\noindent\textbf{Student:} Two $^{31}$P nuclei in silicon share one electron, and turning that electron through $2\pi$ is supposed to perform a controlled-phase gate on the nuclei. But a $2\pi$ rotation multiplies a spin state by $-1$, and an overall sign cannot be measured. How can that be a gate?

\medskip\noindent\textbf{Lecturer:} The sign is an overall one if all four nuclear basis states receive it. We shall give it to one of them, and then calculate what the same pulse does to the other three. There are four premises. First, the electron and the two nuclei are spins $1/2$, with dimensionless operators $\mathbf S$, $\mathbf I_1$ and $\mathbf I_2$, and in a static field along $z$ their Hamiltonian is
\begin{equation}
\frac{H_0}{\hbar}=\omega_e S_z-\omega_n\,(I_{1z}+I_{2z})+S_z\,(A_1I_{1z}+A_2I_{2z}).
\label{eq:H0}
\end{equation}
Here $\omega_e$ and $\omega_n$ are the Zeeman frequencies, and the hyperfine couplings are constants with $0<A_1\le A_2$. All frequencies are angular. Second, a rectangular pulse of a rotating field acts on the electron and not on the nuclei:
\begin{equation}
\frac{H_1(t)}{\hbar}=\Omega\,(S_x\cos\omega t+S_y\sin\omega t),\qquad 0\le t\le T,
\label{eq:H1}
\end{equation}
with Rabi frequency $\Omega>0$. Third, the electron starts in its spin-down state $|{\downarrow}\rangle$, while the nuclei start in an arbitrary pure state. Fourth, the evolution is unitary, with no relaxation and no noise.

\medskip\noindent\textbf{Student:} A contact hyperfine coupling has the form $A\,\mathbf S\cdot\mathbf I$. You have dropped its transverse part.

\medskip\noindent\textbf{Lecturer:} Keeping the $zz$ part is the secular approximation, and it belongs to the first premise, as does the absence of a direct coupling between the nuclei. If the pulse is linearly polarised, keeping its co-rotating component is the rotating-wave approximation, which belongs to the second. What follows is a statement about this model.

In it, $I_{1z}$ and $I_{2z}$ commute with $H_0+H_1(t)$, so the nuclear projections $\mu_1$ and $\mu_2$ are conserved. Label the nuclear basis states $|ab\rangle$, with $a,b\in\{0,1\}$, $\mu_1=\frac12-a$ and $\mu_2=\frac12-b$. The eight-dimensional problem then splits into four two-level problems for the electron, one for each $|ab\rangle$. In each of them
\begin{equation}
\frac{H_0}{\hbar}=\omega_{ab}S_z+\nu_{ab},\qquad
\omega_{ab}=\omega_e+A_1\mu_1+A_2\mu_2,
\label{eq:block}
\end{equation}
where $\nu_{ab}=-\omega_n(\mu_1+\mu_2)$ is a number. The electron therefore has one resonance line $\omega_{ab}$ for each nuclear state. Tune the drive to $\omega=\omega_{11}$ and define the detuning as line frequency minus drive frequency, $\Delta_{ab}=\omega_{ab}-\omega$. Then
\begin{equation}
\Delta_{11}=0,\quad \Delta_{01}=A_1,\quad \Delta_{10}=A_2,\quad \Delta_{00}=A_1+A_2 .
\label{eq:detunings}
\end{equation}
Call $|11\rangle$ the target and the other three states the spectators.

\medskip\noindent\textbf{Student:} The spectators feel the same field as the target. I will not accept that they do nothing just because they are off resonance.

\medskip\noindent\textbf{Lecturer:} Then we solve one block for an arbitrary detuning $\Delta$ of either sign, dropping the labels $ab$. Write the electron state as $e^{-i\nu t}e^{-i\omega tS_z}|\psi_R\rangle$. The operator $e^{-i\omega tS_z}$ is a rotation through $\omega t$ about $z$, so
\begin{equation}
e^{i\omega tS_z}\,(S_x\cos\omega t+S_y\sin\omega t)\,e^{-i\omega tS_z}=S_x .
\end{equation}
In the Schr\"odinger equation, the time derivatives of the two prefactors cancel $\nu$ and subtract $\omega S_z$. With $\mathbf S=\boldsymbol\sigma/2$ and $\sigma_z|{\downarrow}\rangle=-|{\downarrow}\rangle$, what remains is
\begin{equation}
i\,\frac{d}{dt}|\psi_R\rangle=\frac12\,(\Delta\sigma_z+\Omega\sigma_x)\,|\psi_R\rangle .
\label{eq:rot}
\end{equation}
The Pauli matrices anticommute and square to one, so $(\Delta\sigma_z+\Omega\sigma_x)^2=W^2$, where $W=\sqrt{\Omega^2+\Delta^2}$. The even and odd terms of the exponential series then sum separately, and the propagator in this rotating frame is
\begin{equation}
U_R(t)=\cos\frac{Wt}{2}-i\,\frac{\Delta\sigma_z+\Omega\sigma_x}{W}\,\sin\frac{Wt}{2}.
\label{eq:UR}
\end{equation}
It is a rotation through the angle $Wt$ about the axis $(\Omega,0,\Delta)/W$.

\medskip\noindent\textbf{Student:} Before you read off any phase, what is it measured against? The four nuclear states have different energies and gather different phases with no pulse at all.

\medskip\noindent\textbf{Lecturer:} Our convention is to measure each phase against that undriven evolution. With the electron down, \eqref{eq:H0} gives the energies
\begin{equation}
\frac{E_{ab}}{\hbar}=-\frac{\omega_e}{2}-\Bigl(\omega_n+\frac{A_1}{2}\Bigr)\mu_1-\Bigl(\omega_n+\frac{A_2}{2}\Bigr)\mu_2 .
\label{eq:free}
\end{equation}
This is a constant plus one term for each nucleus. The undriven evolution is thus a product of separate $z$ rotations of the two nuclei, and removing it neither creates nor destroys entanglement between them.

The full propagator of a block is $e^{-i\nu t}e^{-i\omega tS_z}U_R(t)$, and the undriven one is $e^{-i\nu t}e^{-i(\omega+\Delta)tS_z}$. Multiplying the first from the left by the inverse of the second gives the interaction-picture propagator
\begin{equation}
V(t)=e^{i\Delta t\sigma_z/2}\,U_R(t).
\label{eq:V}
\end{equation}
Both Zeeman frequencies have dropped out. Now choose the duration that turns the resonant electron through $2\pi$, and introduce two abbreviations:
\begin{equation}
T=\frac{2\pi}{\Omega},\qquad x=\frac{\Delta}{\Omega},\qquad r=\frac{W}{\Omega}=\sqrt{1+x^2}.
\label{eq:T}
\end{equation}
Then $WT/2=\pi r$ and $\Delta T/2=\pi x$. By \eqref{eq:UR} and \eqref{eq:V}, the amplitude for the electron to end spin down is
\begin{equation}
u(x)=\langle{\downarrow}|V(T)|{\downarrow}\rangle=e^{-i\pi x}\Bigl(\cos\pi r+i\,\frac{x}{r}\,\sin\pi r\Bigr),
\label{eq:u}
\end{equation}
and the probability that it ends flipped is
\begin{equation}
P(x)=|\langle{\uparrow}|V(T)|{\downarrow}\rangle|^2=\frac{\sin^2\pi r}{r^2}\le\frac{1}{1+x^2}.
\label{eq:P}
\end{equation}

\medskip\noindent\textbf{Student:} For the target, $x=0$ and $r=1$, so $P=0$ and $u=-1$. That is the sign I started with.

\medskip\noindent\textbf{Lecturer:} And it is attached to $|11\rangle$, which has acquired the phase $\pi$. For a spectator, let $x\to\infty$. Then $x/r\to1$, so the bracket in \eqref{eq:u} approaches $e^{i\pi r}$; also $r-x=1/(r+x)\to0$, so $u\to1$. In the selective limit $\Omega/A_1\to0$ the electron therefore returns to $|{\downarrow}\rangle$ for every nuclear state, and the nuclei undergo
\begin{equation}
U_{\mathrm{CZ}}=\mathrm{diag}(1,\,1,\,1,\,-1)
\label{eq:CZ}
\end{equation}
in the basis $|00\rangle,|01\rangle,|10\rangle,|11\rangle$. This is the controlled-phase gate of angle $\pi$. To see that the sign is measurable, put $|\pm\rangle=(|0\rangle\pm|1\rangle)/\sqrt2$ and apply the gate to a product state:
\begin{equation}
U_{\mathrm{CZ}}\,|+\rangle|+\rangle=\frac{|0\rangle|+\rangle+|1\rangle|-\rangle}{\sqrt2}.
\end{equation}
The second nucleus ends in one of two orthogonal states according to the state of the first, so the pair is maximally entangled.

\medskip\noindent\textbf{Student:} At fixed couplings your limit takes an infinitely long pulse. At finite $\Omega$ a spectator can leave the electron flipped, and then the electron carries information about the nuclei.

\medskip\noindent\textbf{Lecturer:} Say that a line \emph{closes} when its flip probability vanishes at the end of the pulse. By \eqref{eq:P} this happens if and only if $r$ is an integer $m$, so that the electron makes $m$ whole turns about its tilted axis while the target makes one. The value $m=1$ is the resonant line itself. For a detuned line, $1+x^2=m^2$ gives the closure condition
\begin{equation}
|\Delta|=\Omega\sqrt{m^2-1},\qquad m=2,3,4,\dots
\label{eq:close}
\end{equation}

\medskip\noindent\textbf{Student:} Then I can do better than your limit. At closure \eqref{eq:UR} gives $U_R=(-1)^m$. I choose $m$ even, and that spectator is left untouched by a pulse of finite length.

\medskip\noindent\textbf{Lecturer:} You have compared it with the wrong reference. In the rotating frame an undriven spin-down electron does not keep the amplitude $1$: set $\Omega=0$ in \eqref{eq:rot}, and it acquires $e^{i\Delta T/2}=e^{i\pi x}$. The effect of the pulse is the ratio of the two factors, as \eqref{eq:u} says:
\begin{equation}
u=(-1)^m\,e^{-i\pi x}.
\end{equation}
For $\Delta>0$ write $(-1)^m=e^{i\pi m}$, and for $\Delta<0$ write $(-1)^m=e^{-i\pi m}$. With $|x|=\sqrt{m^2-1}$, both cases take the form $u=e^{i\varphi}$, where
\begin{equation}
\varphi=\operatorname{sgn}(\Delta)\,\pi\Bigl[m-\sqrt{m^2-1}\Bigr].
\label{eq:phase}
\end{equation}
The square bracket equals $1/(m+\sqrt{m^2-1})$. It is positive, it decreases with $m$, and its largest value is $2-\sqrt3$, at $m=2$. Hence $0<|\varphi|<\pi$ for every closed detuned line, whether $m$ is even or odd. The electron comes back, but the nuclear state keeps a phase.

\medskip\noindent\textbf{Student:} How fast does that phase fall with the detuning? I want the error of any approximate form as well.

\medskip\noindent\textbf{Lecturer:} Define, for any line, closed or not,
\begin{equation}
\delta=r-|x|=\frac{1}{r+|x|}.
\label{eq:delta}
\end{equation}
It decreases strictly with $|x|$, and for a detuned line it is smaller than both $1$ and $1/(2|x|)$. At closure $|\varphi|=\pi\delta$. Squaring $r=|x|+\delta$ and using $r^2=1+x^2$ gives $2|x|\delta=1-\delta^2$, so that
\begin{equation}
|\varphi|=\frac{\pi\Omega}{2|\Delta|}\,(1-\delta^2)\simeq\frac{\pi\Omega}{2|\Delta|}\qquad(m\gg1).
\label{eq:large}
\end{equation}
The true magnitude falls short of the last expression by the fraction $\delta^2$, which is less than $1/[4(m^2-1)]$.

\medskip\noindent\textbf{Student:} So the phase is of first order in $\Omega/|\Delta|$, whereas the bound on the flip probability is of second order. Why does a weak drive give a first-order effect?

\medskip\noindent\textbf{Lecturer:} Because a weaker pulse lasts longer. Take $\Delta>0$. The matrix in \eqref{eq:rot} has eigenvalues $\pm W/2$, and the lower one becomes the spin-down value $-\Delta/2$ as $\Omega\to0$. The drive thus lowers that level by $(W-\Delta)/2$, which is $\Omega^2/(4\Delta)$ to leading order. This shift is of second order, but it acts for the time $2\pi/\Omega$, and the phase it accumulates is
\begin{equation}
\frac{W-\Delta}{2}\,T=\pi(r-x)=\pi\delta .
\end{equation}
At closure this is \eqref{eq:phase} again, with the same sign.

\medskip\noindent\textbf{Student:} You have closed one line, and there are three spectators. Can a suitable choice of $\Omega$, $A_1$ and $A_2$ close all three?

\medskip\noindent\textbf{Lecturer:} Not with this pulse. Suppose that all three close, with integers $m_{01}$, $m_{10}$ and $m_{00}$, each at least $2$. By \eqref{eq:detunings} their detunings are positive and obey $x_{00}=x_{01}+x_{10}$. Since $m=x+\delta$ for each line,
\begin{equation}
m_{01}+m_{10}-m_{00}=\delta_{01}+\delta_{10}-\delta_{00}.
\label{eq:nogo}
\end{equation}
The left side is an integer. The right side is positive, because $x_{00}>x_{10}$ implies $\delta_{00}<\delta_{10}$. It is also less than $2(2-\sqrt3)$, which is less than $1$. No integer lies strictly between $0$ and $1$, so at least one spectator stays open.

\medskip\noindent\textbf{Student:} Then \eqref{eq:phase} is not enough to describe the gate. We need the phase of an open line too.

\medskip\noindent\textbf{Lecturer:} It is contained in \eqref{eq:u}. For $x>0$, write the cosine and the sine as exponentials:
\begin{equation}
u=e^{-i\pi x}\Bigl(\frac{r+x}{2r}\,e^{i\pi r}+\frac{r-x}{2r}\,e^{-i\pi r}\Bigr).
\end{equation}
Insert $r-x=\delta$, $r+x=1/\delta$ and their sum $2r=\delta+1/\delta$, and take out the factor $e^{i\pi r}$:
\begin{equation}
u=e^{i\pi\delta}\,\frac{1+\delta^2e^{-2\pi ir}}{1+\delta^2}.
\label{eq:open}
\end{equation}
The numerator lies on a circle of radius $\delta^2<1$ about the point $1$ of the complex plane. Its real part is positive, and the tangents from the origin to that circle make the angles $\pm\arcsin\delta^2$ with the real axis. The phase of $u$ is therefore
\begin{equation}
\varphi=\pi\delta-\arctan\frac{\delta^2\sin2\pi r}{1+\delta^2\cos2\pi r},\qquad
|\varphi-\pi\delta|\le\arcsin\delta^2 .
\label{eq:openphase}
\end{equation}
Open or closed, a spectator acquires the phase $\pi\Omega/(2\Delta)$, up to terms of order $\Omega^2/\Delta^2$. The part of the final state with the electron down is obtained by multiplying each $|ab\rangle$ by $u_{ab}=\sqrt{1-P_{ab}}\,e^{i\varphi_{ab}}$, with $P_{11}=0$ and $\varphi_{11}=\pi$.

The plot below shows $\varphi/\pi$, its approximation $\delta$ and the flip probability $P$ against the detuning $x$, for the pulse of duration $T=2\pi/\Omega$. The flip probability vanishes at each closure $x=\sqrt{m^2-1}$, but the phase does not: at the first, marked $m=2$, it is still $0.268\,\pi$. The phase equals $\pi\delta$ at every closure, and in between it follows $\pi\delta$ ever more closely as $x$ grows.

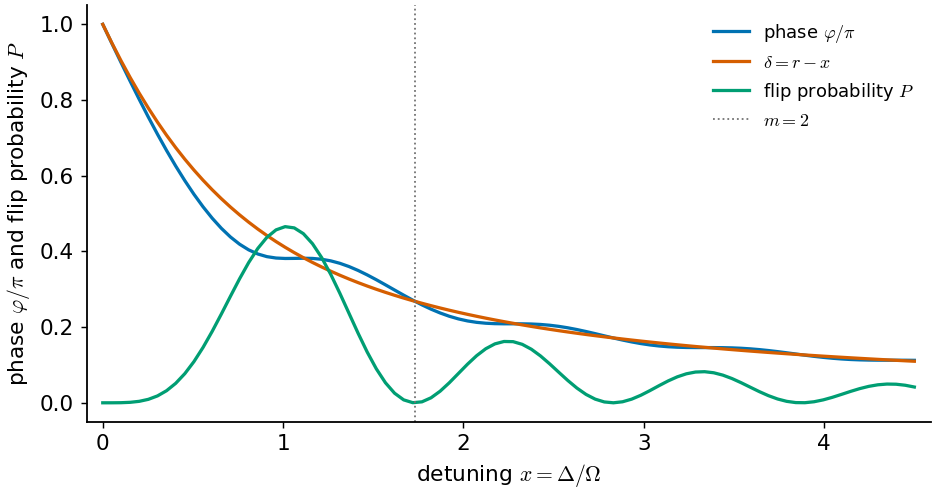

\medskip\noindent\textbf{Student:} These phases are known in advance. You already discarded $z$ rotations of the separate nuclei, so why not absorb the spectator phases in further rotations of that kind?

\medskip\noindent\textbf{Lecturer:} Allow such rotations, and take them to be free of error. Together with an overall phase they add $\theta_0+\theta_1a+\theta_2b$ to $\varphi_{ab}$. That gives three adjustable angles for four phases, and all three angles cancel from the conditional phase
\begin{equation}
\chi=\varphi_{00}-\varphi_{01}-\varphi_{10}+\varphi_{11}=\pi-\varepsilon,\qquad
\varepsilon=\varphi_{01}+\varphi_{10}-\varphi_{00}.
\label{eq:chi}
\end{equation}
The choice $\theta_0=-\varphi_{00}$, $\theta_1=\varphi_{00}-\varphi_{10}$, $\theta_2=\varphi_{00}-\varphi_{01}$ removes the phases of the three spectators and leaves $\chi$ on the target. The gate is thus a controlled phase of angle $\pi-\varepsilon$, and \eqref{eq:openphase} gives
\begin{equation}
\varepsilon=\frac{\pi\Omega}{2}\Bigl(\frac1{A_1}+\frac1{A_2}-\frac1{A_1+A_2}\Bigr)+O\Bigl(\frac{\Omega^2}{A_1^2}\Bigr).
\label{eq:eps}
\end{equation}
The bracket exceeds $1/A_1$, so no choice of $A_2$ cancels the leading term.

This also settles your proposal of an even $m$. Using the rotating frame as the reference adds $\pi x_{ab}$ to each phase. By \eqref{eq:detunings}, $x_{ab}=[A_1(1-a)+A_2(1-b)]/\Omega$, which has the form of a constant plus terms linear in $a$ and $b$. That change of reference can make one spectator's phase vanish, but it leaves $\chi$ as it was.

\medskip\noindent\textbf{Student:} Then there are two errors, the angle $\varepsilon$ and the flips. How far can they take the output from that of the ideal gate?

\medskip\noindent\textbf{Lecturer:} After the rotations just chosen, the phase of $|ab\rangle$ is $(\pi-\varepsilon)ab$. Put $z_{ab}=(1-2a)(1-2b)=\pm1$, so that
\begin{equation}
ab=\frac{z_{ab}}{4}+\frac{2a+2b-1}{4}.
\end{equation}
The second fraction is again of the removable form. Adding $\varepsilon(2a+2b-1)/4$ to the phases leaves $\pi ab-\varepsilon z_{ab}/4$, which is the ideal gate with an error of $\varepsilon/4$ in magnitude on each state.

Let the nuclear input be $|\psi\rangle=\sum c_{ab}|ab\rangle$. Define the fidelity $\mathcal F$ as the squared magnitude of the overlap between the corrected final state of all three spins and the ideal state $|{\downarrow}\rangle\otimes U_{\mathrm{CZ}}|\psi\rangle$. Components with a flipped electron are orthogonal to the ideal state, so
\begin{equation}
\mathcal F=\Bigl|\sum_{a,b}|c_{ab}|^2\sqrt{1-P_{ab}}\;e^{-i\varepsilon z_{ab}/4}\Bigr|^2 .
\end{equation}
The magnitude of the sum is at least that of its real part. Every exponential has the real part $\cos(\varepsilon/4)$, the weights $|c_{ab}|^2$ add up to one, and each square root is at least $\sqrt{1-P_{\max}}$, where $P_{\max}$ is the largest of the flip probabilities. Hence $\mathcal F\ge(1-P_{\max})\cos^2(\varepsilon/4)$, and for every input
\begin{equation}
1-\mathcal F\le\sin^2\frac{\varepsilon}{4}+P_{\max}.
\label{eq:bound}
\end{equation}
By \eqref{eq:eps} and \eqref{eq:P}, both terms are at most of order $\Omega^2/A_1^2$ as $\Omega/A_1\to0$. Under the four premises, then, the target gains the phase $\pi$, a spectator closes when \eqref{eq:close} holds but keeps the phase \eqref{eq:phase}, and the whole gate obeys \eqref{eq:bound}.

\medskip\noindent\textbf{Student:} Put in numbers. The nearest line is 10 MHz from the target, and the Rabi frequency is 100 kHz.

\medskip\noindent\textbf{Lecturer:} Those data mean $A_1/2\pi=10$ MHz and $\Omega/2\pi=100$ kHz, so the pulse lasts $T=10\,\mu\mathrm{s}$. For the second coupling take an assumed value, $A_2/2\pi=100$ MHz; results that depend on it belong to this model. Equations \eqref{eq:P} and \eqref{eq:openphase} give the following for the spectators.

\begin{center}
\begin{tabular}{ccccc}
\hline
State & $\Delta/2\pi$ (MHz) & $x$ & $P$ & $\varphi$ (mrad)\\
\hline
$|01\rangle$ & $10$ & $100$ & $2.47 \times 10^{-8}$ & $15.707$\\
$|10\rangle$ & $100$ & $1000$ & $2.47 \times 10^{-12}$ & $1.571$\\
$|00\rangle$ & $110$ & $1100$ & $1.69 \times 10^{-12}$ & $1.428$\\
\hline
\end{tabular}
\end{center}

From \eqref{eq:chi}, $\varepsilon=15.850$ mrad, while the leading term of \eqref{eq:eps} gives $15.851$ mrad. The conditional phase is $\chi=179.09$ degrees. The phase term in \eqref{eq:bound} is $1.570 \times 10^{-5}$, and adding the largest flip probability gives $1-\mathcal F\le 1.573 \times 10^{-5}$.

\medskip\noindent\textbf{Student:} The bound in \eqref{eq:P} allows the nearest line a flip probability of $9.999 \times 10^{-5}$, which is larger than the phase term. Your table shows less than a thousandth of that. Is the line closed?

\medskip\noindent\textbf{Lecturer:} It is close to closure. The round inputs make $x$ an integer, so $\sin^2\pi r=\sin^2\pi\delta$, and the nearest line has $r=100.0050$. To close it, take $m=100$ in \eqref{eq:close}. This requires $\Omega/2\pi=100.005$ kHz, with the duration readjusted to $2\pi/\Omega$. The flip probability of that line then vanishes, and by \eqref{eq:phase} it keeps the phase $15.7084$ mrad, or $0.90$ degrees. The large-$m$ form \eqref{eq:large} gives $15.7087$ mrad.

\medskip\noindent\textbf{Student:} And does closing it improve the gate?

\medskip\noindent\textbf{Lecturer:} The retuning also moves the other two lines, as \eqref{eq:nogo} warned that they cannot both close with it. Their flip probabilities become $2.40 \times 10^{-8}$ for $|10\rangle$ and $2.40 \times 10^{-8}$ for $|00\rangle$, and their sum is larger than the sum of all three before. The phase error becomes $\varepsilon=15.851$ mrad, a change of less than one part in a thousand, and the bound becomes $1-\mathcal F\le 1.573 \times 10^{-5}$. At either setting the phase term of that bound is more than a hundred times the flip term, and the largest contribution to $\varepsilon$ is the phase of about $\pi\Omega/(2A_1)$ that the nearest line keeps whether or not it closes.